Charging free energy from the fluctuations of a potential

A particle in water goes from charge 0 to charge q. Its charging free energy can be found from the electrostatic potential that the water makes at its centre. The six problems below build that result and apply it to Na⁺ sized and Cl⁻ sized cavities in water of SPC/E type. At each line marked "Predict", cover what follows and commit yourself to an answer.

Premises and conventions

The water molecules are rigid and carry fixed point charges. One particle with a short-range repulsion sits at the origin; this repulsion, the cavity, is the same at every charge. There are no periodic images. Temperature T, pressure p and the number of molecules are fixed, and β = 1/(k_B T).

φ is the potential of all water charges at the origin in one configuration. Since the charges of the water are fixed, φ in a given configuration does not depend on q. The coupling energy at full charge is therefore U = qφ, and at the intermediate charge λq it is λU, with λ from 0 to 1. Angle brackets ⟨…⟩_λ are averages with the charge λq present, and var_λ is the variance in the same ensemble. ΔG is the charging part of the excess chemical potential; the work of making the uncharged cavity is a separate term. All averages used are assumed finite.

Problem 1. From configurations to a free energy

Express ΔG through an average over the uncharged system. Then find how ΔG and ⟨U⟩_λ change with λ.

Solution. Let E₀ be the energy of the water with the uncharged cavity and V the volume. The configuration integral at charge λq is

Z(λ) = ∫ exp[−β(E₀ + pV + λU)] dΓ.

Momentum integrals do not depend on λ and cancel in ratios. Dividing by Z(0) turns the integral into an average:

ΔG(λ) = −β⁻¹ ln[Z(λ)/Z(0)] = −β⁻¹ ln⟨exp(−βλU)⟩₀.   (1)

Predict: what average appears when you differentiate this logarithm?

The derivative brings down a factor U, and the exponential reweights the uncharged ensemble into the charged one:

dΔG/dλ = ⟨U exp(−βλU)⟩₀ / ⟨exp(−βλU)⟩₀ = ⟨U⟩_λ.   (2)

Differentiating the quotient once more gives

d⟨U⟩_λ/dλ = −β(⟨U²⟩_λ − ⟨U⟩_λ²) = −β var_λ(U).   (3)

A variance is never negative, so ⟨U⟩_λ cannot rise during charging. From here on ΔG without an argument means ΔG(1), the integral of ⟨U⟩_λ from λ = 0 to 1. It lies between the end values:

⟨U⟩₁ ≤ ΔG ≤ ⟨U⟩₀.

The ratio can also be read backwards. Since Z(0)/Z(1) = ⟨exp(+βU)⟩₁,

ΔG = +β⁻¹ ln⟨exp(+βU)⟩₁.   (4)

Problem 2. Gaussian fluctuations

Suppose that φ in the uncharged system has a Gaussian distribution with mean m = ⟨φ⟩₀ and variance σ². Find ΔG and the distribution of φ at charge λq.

Predict: the factor exp(−βλqφ) multiplies the Gaussian. Does it move the peak, change the width, or both?

Solution. The exponent of the product is quadratic in φ. Completing the square gives

−(φ − m)²/(2σ²) − βλqφ
= −(φ − m + βλqσ²)²/(2σ²) − βλqm + β²λ²q²σ²/2.

The first term on the right is a Gaussian of unchanged width with its peak at m − βλqσ². The charge moves the peak and leaves the width alone:

⟨φ⟩_λ = m − βλqσ²,   var_λ(φ) = σ².   (5)

This is linear response: the mean potential changes in proportion to the charge, and the coefficient −βσ² is set by fluctuations in the uncharged system.

The shifted Gaussian integrates to the same norm as the original one. At λ = 1 the remaining terms give ⟨exp(−βU)⟩₀ = exp(−βqm + β²q²σ²/2), and equation (1) becomes

ΔG = q⟨φ⟩₀ − βq²σ²/2.   (6)

The first term changes sign with q and the second does not. If the same cavity receives −q instead of +q, ΔG changes by −2q⟨φ⟩₀.

Problem 3. The same result from mean energies

Write equation (6) without σ, using the mean coupling energies at the two ends. When is half of ⟨U⟩₁ enough?

Predict: ⟨U⟩_λ is now a straight line in λ. What is the area under it?

Solution. Multiplying equation (5) by q gives the end values

⟨U⟩₀ = qm,   ⟨U⟩₁ = qm − βq²σ².

The area under a straight line over unit length is the mean of its end values:

ΔG = (⟨U⟩₀ + ⟨U⟩₁)/2.   (7)

Inserting the end values returns equation (6). Subtracting half of ⟨U⟩₁ leaves

ΔG − ⟨U⟩₁/2 = ⟨U⟩₀/2 = q⟨φ⟩₀/2.

For q ≠ 0 the one-half rule ΔG = ⟨U⟩₁/2 therefore holds in the Gaussian case if and only if ⟨φ⟩₀ = 0. Linear response by itself does not supply this condition.

Predict: suppose you have data from the charged system alone. What must be added to ⟨U⟩₁?

The variance of U is q²σ² at both ends, so

ΔG = ⟨U⟩₁ + β var₁(U)/2 = ⟨U⟩₀ − β var₀(U)/2.   (8)

The signs differ because ⟨U⟩₁ is the lower bound of Problem 1 and ⟨U⟩₀ the upper one.

Problem 4. The first departure from a Gaussian

Let the distribution of φ at zero charge have a third cumulant κ₃ = ⟨(φ − m)³⟩₀ that is not zero. Find the leading error, in powers of q, of the forms (7) and (8). Then remove it with the variances at the two ends.

Solution. Assume that the logarithm in equation (1) has a power series in λ. Its coefficients are the cumulants of φ, and

ΔG(λ) = λqm − βλ²q²σ²/2 + β²λ³q³κ₃/6 + …

Put K = β²q³κ₃. Equations (2) and (3) then give, up to this order,

⟨U⟩_λ = qm − βλq²σ² + λ²K/2,
β var_λ(U) = βq²σ² − λK.

Predict: the form based on the uncharged end misses the term K/6. Does the form based on the charged end err in the opposite direction?

It does not. In ⟨U⟩₁ + β var₁(U)/2 the contributions K/2 and −K/2 cancel, so this form misses K/6 as well. The half-sum contains K/4 where K/6 is needed. The errors, estimate minus ΔG, are

uncharged end, ⟨U⟩₀ − β var₀(U)/2:   −K/6
charged end, ⟨U⟩₁ + β var₁(U)/2:   −K/6
half-sum, (⟨U⟩₀ + ⟨U⟩₁)/2:   +K/12

The difference of the variances reveals K, since β[var₁(U) − var₀(U)] = −K at this order. Adding one twelfth of it to the half-sum removes the error:

ΔG ≈ (⟨U⟩₀ + ⟨U⟩₁)/2 + β[var₁(U) − var₀(U)]/12.   (9)

Predict: does the fourth cumulant spoil equation (9)?

The fourth cumulant adds a term in λ³ to ⟨U⟩_λ. By equation (3), formula (9) replaces the integral of a function f(λ) by [f(0) + f(1)]/2 − [f′(1) − f′(0)]/12. For f = λ³ this gives 1/2 − 3/12 = 1/4, the correct integral. For f = λ⁴ it gives 1/2 − 4/12 = 1/6 instead of 1/5. The error of equation (9) thus begins with the fifth cumulant.

Problem 5. Na⁺ sized and Cl⁻ sized cavities

Take T = 298 K. The following means and widths of φ in the uncharged cavities are assumed parameters of a Gaussian model, with one common zero of potential:

Na⁺ sized cavity: ⟨φ⟩₀ = 0.40 V, σ = 0.48 V
Cl⁻ sized cavity: ⟨φ⟩₀ = 0.35 V, σ = 0.42 V

Find ΔG for charge +e in the first cavity and −e in the second, where e is the elementary charge. Compare with the one-half rule.

Predict: ⟨φ⟩₀ is positive in both cavities. For which ion does the one-half rule give too negative a value?

Solution. For the Na⁺ sized cavity equation (6) has the two terms

q⟨φ⟩₀ = 0.400 eV,   −βq²σ²/2 = −4.49 eV,

and for the Cl⁻ sized cavity

q⟨φ⟩₀ = −0.350 eV,   −βq²σ²/2 = −3.43 eV.

The sums, next to the one-half rule, are

Na⁺ sized: ΔG = −4.09 eV,   ⟨U⟩₁/2 = −4.29 eV
Cl⁻ sized: ΔG = −3.78 eV,   ⟨U⟩₁/2 = −3.61 eV

The error of the one-half rule is −q⟨φ⟩₀/2. It makes the value for the cation too negative and the value for the anion not negative enough.

Predict: add a constant c to the potential everywhere. Which of these results survive?

Each ΔG changes by qc, which is +ec for the cation and −ec for the anion. The widths do not change. The single-ion values therefore depend on the chosen zero of potential, while their sum, −7.87 eV for the pair, does not.

The model also separates charge from size. If the Na⁺ sized cavity receives −e instead of +e, ΔG changes by −2e⟨φ⟩₀ = −0.800 eV.

Problem 6. How much does a slight skewness matter?

Keep the mean and width for the Na⁺ sized cavity, with q = +e, but give the distribution of φ an assumed skewness γ = κ₃/σ³ = 0.01. Use a shifted gamma distribution, φ = m + θ(X − ν), where X > 0 has the density X^(ν−1) exp(−X)/Γ(ν). Test the four forms (7), (8) and (9) against ΔG of this model.

Predict: will the change in ΔG be smaller or larger than k_B T?

Solution. X has mean ν, variance ν and third cumulant 2ν. Hence σ² = νθ² and κ₃ = 2νθ³, which give ν = 4/γ² and θ = γσ/2. Put x = βeθ = βeσγ/2, here 0.0935. With ⟨exp(−tX)⟩ = (1 + t)^(−ν) for t > −1, equation (1) gives at full charge

ΔG = em − β⁻¹ν[x − ln(1 + x)] = −3.82 eV.

The same steps at charge λe, followed by equations (2) and (3), give

⟨U⟩_λ = em − βe²σ²λ/(1 + λx),
var_λ(U) = e²σ²/(1 + λx)².

The estimates and their errors, estimate minus ΔG, are

uncharged end (8): −4.09 eV, error −0.261 eV
charged end (8): −4.05 eV, error −0.229 eV
half-sum (7): −3.70 eV, error 0.122 eV
half-sum with variances (9): −3.82 eV, error −2.0 × 10⁻⁴ eV

Problem 4 predicts leading errors of −K/6 = −0.280 eV for the first two and K/12 = 0.140 eV for the third. The signs agree, and higher cumulants account for the differences.

The skewness changes ΔG by 10.2 k_B T, which is larger than k_B T. The reason is visible in the leading term: K/6 = k_B T (βeσ)³γ/6, and βeσ = 18.7 enters as its cube.

Predict: does the one-half rule do worse than the half-sum here?

Its value is −3.90 eV, with an error of −0.0778 eV, which is smaller in size than that of the half-sum. This error is the half-sum's error minus e⟨φ⟩₀/2, and the two parts have opposite signs. The agreement comes from a cancellation and changes with the zero of potential. The error of the half-sum does not: a constant c adds qc both to the estimate and to ΔG.

The skewness γ is varied in the plot of the errors, with T = 298 K, ⟨φ⟩₀ = 0.40 V, σ = 0.48 V and q = +e held fixed. The errors of the two one-ended forms and of the half-sum grow in size with γ, while that of equation (9) stays close to zero. The curve of the one-half rule lies below that of the half-sum by the constant e⟨φ⟩₀/2 and crosses zero, so its error vanishes at one particular skewness only.

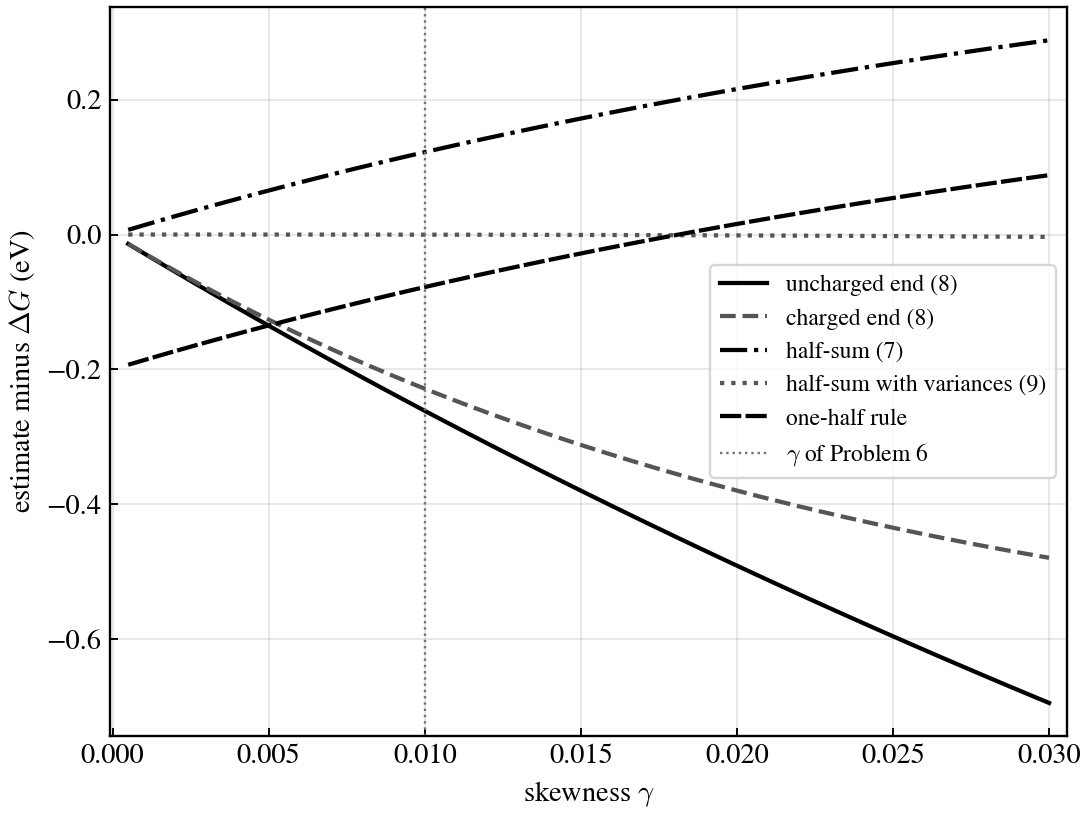

